# How does a resistive nucleation layer's penalty scale in a narrow tungsten plug?

**Question.** I'm modelling a tungsten plug in a cylindrical hole of inner diameter 20 nm. My reference is the same hole filled with bulk-fill metal alone, with no separate nucleation layer. If a nucleation layer of thickness $t$ lines the side wall, I estimate that the resistance rises by the fraction $(2t/a)(1-\rho_b/\rho_n)$, where $a$ is the hole radius. Where does this come from, when does it stop working, and what replaces it for thick layers or extreme resistivity ratios?

---

**Answer.** Your estimate is the first term of an expansion in $t/a$. The full penalty depends on two ratios, $t/a$ and $\rho_b/\rho_n$, and it reaches half its maximum when the core and the layer carry equal currents.

## Model and dimensional analysis

The core has radius $b=a-t$ and resistivity $\rho_b$; the annulus from $b$ to $a$ has resistivity $\rho_n$. Both are ohmic and uniform, and neither resistivity depends on $a$ or $t$. The side wall is insulated, the end faces are equipotentials, and no layer crosses the current path at the ends.

A potential linear in the axial coordinate then satisfies current conservation and all boundary conditions. The axial field is the same in both metals, so their conductances add:

$$R=\frac{L}{\pi\left[b^2/\rho_b+(a^2-b^2)/\rho_n\right]},\qquad R_0=\frac{\rho_bL}{\pi a^2}.$$

Here $R_0$ is the reference. The six quantities $R,L,a,t,\rho_b,\rho_n$ involve two independent dimensions, resistance and length, which leaves four dimensionless groups: $Ra/\rho_b$, $L/a$, $t/a$ and $\rho_b/\rho_n$. Equal slices of the plug add in series, so $R\propto L$, and $L$ cancels from $R/R_0$. With

$$\tau=\frac ta,\quad s=\frac{\rho_b}{\rho_n},\quad k=1-s,\quad f=1-(1-\tau)^2=2\tau-\tau^2,$$

where $f$ is the annulus's share of the cross-section, the penalty is

$$\delta\equiv\frac{R}{R_0}-1=\frac{kf}{1-kf}.$$

It is positive for $\rho_n>\rho_b$ and negative for $\rho_n<\rho_b$.

## Thin layer: $\tau\to0$

Expanding $\delta=kf+k^2f^2+\dots$ and inserting $f=2\tau-\tau^2$ gives

$$\delta=2k\tau+k(4k-1)\tau^2+O(\tau^3).$$

The first term is your estimate. For $0<s<3/4$ the second term is positive, so the estimate is too low for sufficiently thin layers. Two effects compete in that term: $-k\tau^2$ comes from the curvature of the wall, and $4k^2\tau^2$ comes from inverting the reduced conductance.

To find where the estimate falls short of $\delta$ by a chosen fraction $\varepsilon$, set $2k\tau=(1-\varepsilon)\delta$. After division by $k\tau$ this becomes

$$2k\tau^2-(4k-1+\varepsilon)\tau+2\varepsilon=0.$$

For $k>1/4$ and small $\varepsilon$, the smaller root is

$$\tau_\varepsilon=\frac{4k-1+\varepsilon-\sqrt{(4k-1+\varepsilon)^2-16k\varepsilon}}{4k}\approx\frac{2\varepsilon}{4k-1}.$$

## Thick layer: $\tau\to1$

Now the core is the small part. Since $1-kf=s+k(b/a)^2$,

$$\delta=\frac{k}{s}-\frac{k}{s^2}\left(\frac ba\right)^2+O\!\left(\frac{b^4}{a^4}\right).$$

The penalty saturates at $k/s=\rho_n/\rho_b-1$, the value for a hole filled with nucleation metal alone.

The crossover from core-dominated to annulus-dominated conduction lies where the two conductances match, $(1-\tau)^2=sf$:

$$\tau_c=1-\sqrt{\frac{s}{1+s}},\qquad \delta(\tau_c)=\frac{1-s}{2s}.$$

For a resistive layer this is half the saturated penalty.

## Resistivity ratio at fixed geometry

**Nearly equal metals, $s\to1$.** The expansion is $\delta=kf+k^2f^2+\dots$. The penalty is linear in the resistivity contrast, and successive terms have the ratio $kf$.

**Insulating layer, $s\to0$.** The core alone conducts, and the layer's leakage gives the leading correction:

$$\frac{R}{R_0}=\frac{1}{(1-\tau)^2}\left[1-\frac{sf}{(1-\tau)^2}+\dots\right].$$

**Highly conducting layer, $s\to\infty$.** The annulus takes over:

$$\frac{R}{R_0}=\frac{1}{sf}\left[1-\frac{(1-\tau)^2}{sf}+\dots\right].$$

The last two forms exchange roles at $s=(1-\tau)^2/f$, again the point of equal conductances. Between the first two, compare the magnitudes of their term ratios, $kf$ and $sf/(1-\tau)^2$. For $0<s<1$ they are equal at

$$s_\times=\frac{(1-\tau)^2}{1+(1-\tau)^2}.$$

Below $s_\times$ the insulating-layer series has the smaller ratio; above it, the equal-metal series does.

## Shrinking the hole at fixed $t$

For $a\gg t$, the fractional penalty scales as $1/a$. The added resistance falls faster, because $R_0$ itself scales as $1/a^2$:

$$R-R_0\approx\frac{2k\rho_bLt}{\pi a^3}.$$

As $a\to t$, the core closes and $R\to\rho_nL/(\pi a^2)$. The crossover radius is $a_c=t/\tau_c$.

## Numbers for the 20 nm hole

Take $a=$ 10 nm and $L=$ 100 nm. I use assumed resistivities $\rho_b=$ 2 × 10⁻⁷ Ω m and $\rho_n=$ 10⁻⁶ Ω m, so the results below belong to this model plug. They give $s=$ 0.200 and $R_0=$ 63.7 Ω.

| $t$ (nm) | Full $\delta$ (%) | First order (%) | Through second order (%) | $R$ (Ω) |
|---:|---:|---:|---:|---:|
| 0.5 | 8.46 | 8 | 8.44 | 69.0 |
| 1 | 17.9 | 16 | 17.8 | 75.1 |
| 2 | 40.4 | 32 | 39.0 | 89.4 |
| 4 | 105 | 64 | 92.2 | 130 |
| 8 | 331 | 128 | 241 | 274 |

The crossovers are:

- **End of the linear regime.** Your estimate is short by 10 % of the full penalty at $t=$ 0.930 nm.
- **Equal conductances.** The core and annulus share the current equally at $t=$ 5.92 nm, where $\delta=$ 200 %. The saturated penalty is 400 %.
- **Thick-layer form.** At $t=$ 8 nm, the two-term expansion about a closed core gives 320 %, against the full 331 %.
- **Resistivity contrast.** At $t=$ 2 nm, $s_\times=$ 0.390. The assumed $s$ lies below it, so the insulating-layer series has the smaller term ratio: 0.113 against 0.288. A perfectly insulating layer would give $\delta=$ 56.2 %.
- **Hole size.** With $t$ held at 2 nm, equal conductances occur at $a=$ 3.38 nm. The linear estimate reaches its 10 % shortfall at $a=$ 21.5 nm, and the shortfall is smaller in wider holes.

For this model, then, use $2k\tau$ below the first crossover thickness if that shortfall is acceptable. The expression $\delta=kf/(1-kf)$ covers every thickness from zero to a closed core under the stated premises.

The full penalty climbs away from the straight line $2k\tau$ as the layer thickens, then levels off at its saturated value as the core closes. Both are plotted against $t$ for $a=$ 10 nm, $\rho_b=$ 2 × 10⁻⁷ Ω m and $\rho_n=$ 10⁻⁶ Ω m. The vertical lines mark the thickness at which the linear estimate is short by 10 % of the full penalty and the one at which core and annulus conduct equally.

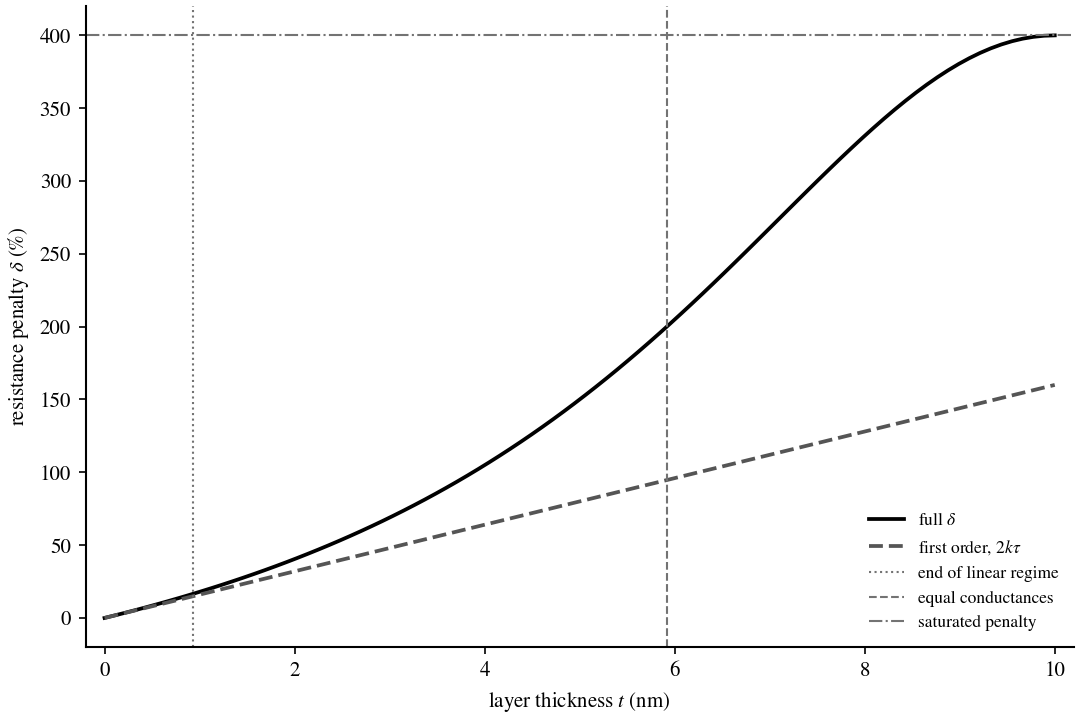

